# Off-time needed to refill a blind via

## System and premises

- A straight blind via in a silicon wafer is filled with nickel by pulse plating. Depth $L$: 200 µm. Coordinate $x$ runs from the mouth ($x=0$) to the floor ($x=L$).
- Nickel ions move by diffusion with constant $D$. Convection and migration are left out of the model.
- During the off-time no current flows and no reaction consumes or releases ions at walls or floor.
- At the start of the off-time, $t=0$, the concentration $c$ is zero throughout the via. The mouth is held at the bulk value $c_b$.
- Assumed diffusion coefficient of the model electrolyte: 6 × 10⁻¹⁰ m²/s at 320 K.
- Target: the fractional deficit at the floor, $1-c(L,t)/c_b$, must fall to $\varepsilon$ = 0.05.

## The result

Define the deficit $u=1-c/c_b$. The start and the mouth condition are uniform across the section, and the walls pass no flux, so $u$ depends on $x$ and $t$ alone:

$$\frac{\partial u}{\partial t}=D\frac{\partial^2u}{\partial x^2},\qquad u(0,t)=0,\qquad \frac{\partial u}{\partial x}(L,t)=0,\qquad u(x,0)=1 .$$

The modes $\sin(k_nx)$ with $k_n=(2n+1)\pi/(2L)$, $n=0,1,2,\dots$, satisfy both boundary conditions. Each decays as $\exp(-Dk_n^2t)$. Projection of the start value gives the coefficients

$$\frac{2}{L}\int_0^L\sin(k_nx)\,dx=\frac{4}{(2n+1)\pi}.$$

At the floor $\sin(k_nL)=(-1)^n$. With

$$\tau=\frac{4L^2}{\pi^2D},\qquad q=e^{-t/\tau},$$

the floor deficit is

$$u(L,t)=\frac4\pi\left(q-\frac{q^9}{3}+\frac{q^{25}}{5}-\dots\right).$$

The terms alternate and shrink for $t>0$. The first term therefore exceeds the sum, by less than the fraction $q^8/3$ of itself. Setting the first term equal to $\varepsilon$ gives

$$\boxed{\,t_{\rm off}=\frac{4L^2}{\pi^2D}\,\ln\frac{4}{\pi\varepsilon}\,}$$

for $0<\varepsilon<1$. At the target $q=\pi\varepsilon/4$, and the bound $q^8/3$ is 1.9 × 10⁻¹².

**Base case.** $\tau$ = 27.0 s and $t_{\rm off}$ = 87.5 s.

For small changes, the logarithm of the result gives

$$\frac{dt_{\rm off}}{t_{\rm off}}=2\frac{dL}{L}-\frac{dD}{D}-\frac{1}{\ln[4/(\pi\varepsilon)]}\frac{d\varepsilon}{\varepsilon}.$$

The last coefficient, without its sign, is 0.309 in the base case.

## The question

One condition is changed at a time, and the others keep their base values. Does the required off-time rise, fall or stay, and by how much?

1. The via is deeper: 250 µm.
2. The bath is warmer: 330 K.
3. The target is tighter: $\varepsilon$ = 0.005.
4. The via is twice as wide.
5. The bulk concentration is doubled.
6. The pulse leaves a linear concentration profile instead of an empty via.
7. A stagnant film lies over the mouth.

A comparison rule helps with the signs. By the maximum principle for the diffusion equation, a deficit that starts no lower everywhere, and is held no lower at the mouth, stays no lower at all later times.

## 1. Deeper via

**Reasoning.** In the scaled coordinate $x/L$, time enters the problem through $Dt/L^2$ alone. A given floor deficit belongs to one value of this group, so the time grows as $L^2$. Sign: longer. The depth ratio is 1.25, and its square is the time ratio.

**Calculation.** The time ratio is 1.56, and the new off-time is 137 s.

**If the pulse program is left unchanged.** The off-time stays at its base value and the deficit responds instead. Inserting the old time into the first term for the new depth $L'$ gives

$$\varepsilon'=\frac4\pi\left(\frac{\pi\varepsilon}{4}\right)^{(L/L')^2}.$$

The floor deficit rises from 0.05 to 0.160, a factor of 3.21. The depth acts on the exponent, so the deficit changes by a larger factor than the time does.

## 2. Warmer bath

**Reasoning.** Let the diffusion coefficient follow $D\propto\exp[-E/(RT)]$ with an assumed activation energy $E$ of 20 kJ/mol. Heating raises $D$, and $t_{\rm off}\propto1/D$. Sign: shorter. To first order in the temperature step $\Delta T$,

$$\frac{\Delta t_{\rm off}}{t_{\rm off}}\approx-\frac{E\,\Delta T}{RT^2},$$

which predicts a fall of 23.5 %.

**Calculation.** With $T'$ the new temperature,

$$\frac{D'}{D}=\exp\left[\frac ER\left(\frac1T-\frac1{T'}\right)\right].$$

This ratio is 1.26. The new off-time is 69.7 s, a fall of 20.4 %. The first-order estimate overstates the fall.

**Combined with change 1.** The factors multiply. The deeper via in the warmer bath needs 109 s, which is still longer than the base case: this heating does not pay for this depth.

## 3. Tighter target

**Reasoning.** The first term decays exponentially. Dividing the permitted deficit by a factor adds $\tau$ times the logarithm of that factor. Sign: longer, by an added time rather than in proportion to $1/\varepsilon$.

**Calculation.** With the new target $\varepsilon'$,

$$\Delta t=\tau\ln\frac{\varepsilon}{\varepsilon'} .$$

The addition is 62.2 s, and the new off-time is 150 s. The permitted deficit is divided by 10, while the time is multiplied by 1.71.

## 4. Wider via

**Reasoning.** Doubling the width of a straight via multiplies the volume to be refilled and the open area of the mouth by the same factor. The equation for $u(x,t)$ contains neither. Sign: no change.

**Calculation.** The off-time stays at 87.5 s. The premises that carry this result are straight walls without flux and a mouth held at $c_b$ over its whole area.

## 5. Doubled bulk concentration

**Reasoning.** The answer depends on how the target is stated.

- *Fractional target.* The equation and conditions for $u$ do not contain $c_b$. Twice as many ions must enter, and twice the concentration difference drives them. Sign: no change.
- *Absolute target.* The permitted shortfall $a=c_b-c(L,t)$ is kept fixed. Then $\varepsilon=a/c_b$ is halved. Sign: longer.

**Calculation.** For the absolute target

$$\Delta t=\tau\ln2 ,$$

which is 18.7 s. The new off-time is 106 s. For the fractional target it remains 87.5 s.

## 6. Linear profile at the start

**Reasoning.** Let the pulse end with $c=c_b(1-x/L)$, so that $u(x,0)=x/L$. The floor is as empty as before, but the rest of the via holds ions. The initial deficit is nowhere higher than in the base case. By the comparison rule, the sign is: shorter.

**Calculation.** The new coefficients are

$$\frac2L\int_0^L\frac xL\sin(k_nx)\,dx=\frac{8(-1)^n}{(2n+1)^2\pi^2}.$$

At the floor the factor $(-1)^n$ appears a second time, so all terms are positive. The first one gives

$$t=\tau\ln\frac{8}{\pi^2\varepsilon}=t_{\rm off}-\tau\ln\frac\pi2 .$$

The saving is 12.2 s, and the new off-time is 75.3 s. In this one-term form the saving does not depend on $\varepsilon$: a tighter target lengthens both times equally.

The omitted terms add less than the fraction $q^8(\pi^2/8-1)$ of the first term, because $\sum_{n\ge1}(2n+1)^{-2}=\pi^2/8-1$. At this target the bound is 4.9 × 10⁻¹¹.

## 7. Stagnant film over the mouth

**Reasoning.** Place a film of assumed thickness $\delta$ = 50 µm between the mouth and the bulk. It has the same $D$, and its storage of ions is left out of the model, so the profile across it is linear. The mouth is no longer held at $c_b$. Its deficit is now zero or higher, and the comparison rule gives the sign: longer.

For the size, flux continuity at the mouth requires

$$\frac{\partial u}{\partial x}(0,t)=\frac{u(0,t)}{\delta}.$$

The slowest mode is $\cos[\beta(L-x)/L]$, where $\beta$ is the root between 0 and $\pi/2$ of

$$\beta\tan\beta=\frac L\delta .$$

Write $\beta=\pi/2-\eta$, so that $\tan\beta=\cot\eta$. Replacing $\cot\eta$ by $1/\eta$ gives the estimate

$$\beta\approx\frac{\pi/2}{1+\delta/L}.$$

The decay time is $L^2/(D\beta^2)$. The estimate therefore makes the film act like extra depth $\delta$, with a time ratio $(1+\delta/L)^2$ = 1.56. Since $\cot\eta<1/\eta$, the true $\beta$ is larger than the estimate, and the decay is faster than this.

**Calculation.** Projection of $u(x,0)=1$ on the slowest mode gives its value at the floor:

$$A=\frac{4\sin\beta}{2\beta+\sin2\beta},\qquad t=\frac{L^2}{D\beta^2}\ln\frac A\varepsilon .$$

Here $\beta$ = 1.265 and $A$ = 1.229. The new off-time is 133 s, and the time ratio is 1.53. At that time the second mode has 2.2 × 10⁻¹³ of the magnitude of the first at the floor.

The film thickness equals the extra depth of change 1. The film costs less time than that extra depth: 133 s against 137 s.

## Summary of responses

| Change | Off-time (s) | Difference from base (s) |
|---|---|---|
| Base case | 87.5 | 0 |
| 1. Deeper via | 137 | +49.2 |
| 2. Warmer bath | 69.7 | −17.8 |
| 3. Tighter target | 150 | +62.2 |
| 4. Wider via | 87.5 | 0 |
| 5. Doubled $c_b$, fractional target | 87.5 | 0 |
| 5. Doubled $c_b$, absolute target | 106 | +18.7 |
| 6. Linear start profile | 75.3 | −12.2 |
| 7. Film over the mouth | 133 | +46.0 |

All times belong to the model with the assumed parameters. The responses sort by where a change enters:

- Depth and diffusion coefficient set $\tau$ and multiply the time.
- Target and start profile enter the logarithm and add or subtract a time proportional to $\tau$.
- Width, and concentration with a fractional target, cancel from the problem.
- The film changes both the decay time and the amplitude inside the logarithm.

After an initial bend the curves of the floor deficit run straight on the logarithmic scale: the deeper via has the gentler slope, while the linear start profile runs parallel to the base case and below it. The deficit $u(L,t)$ is plotted from the mode series with $D$ = 6 × 10⁻¹⁰ m²/s and a depth of 200 µm, or 250 µm for the deeper via. Each required off-time is read where a curve meets the horizontal line of its target, and the step to the tighter target adds the same time for the base case and the linear start profile.

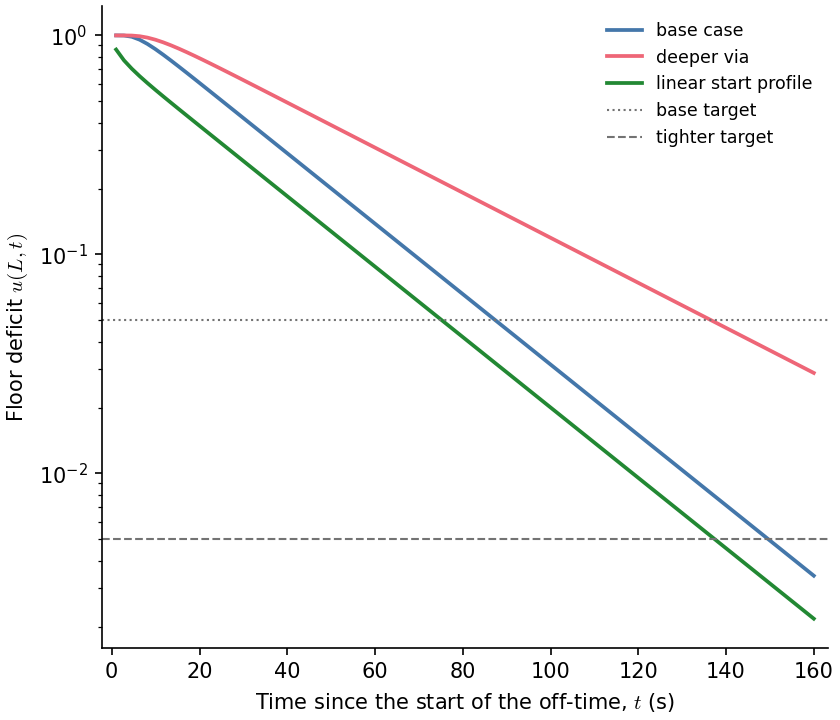

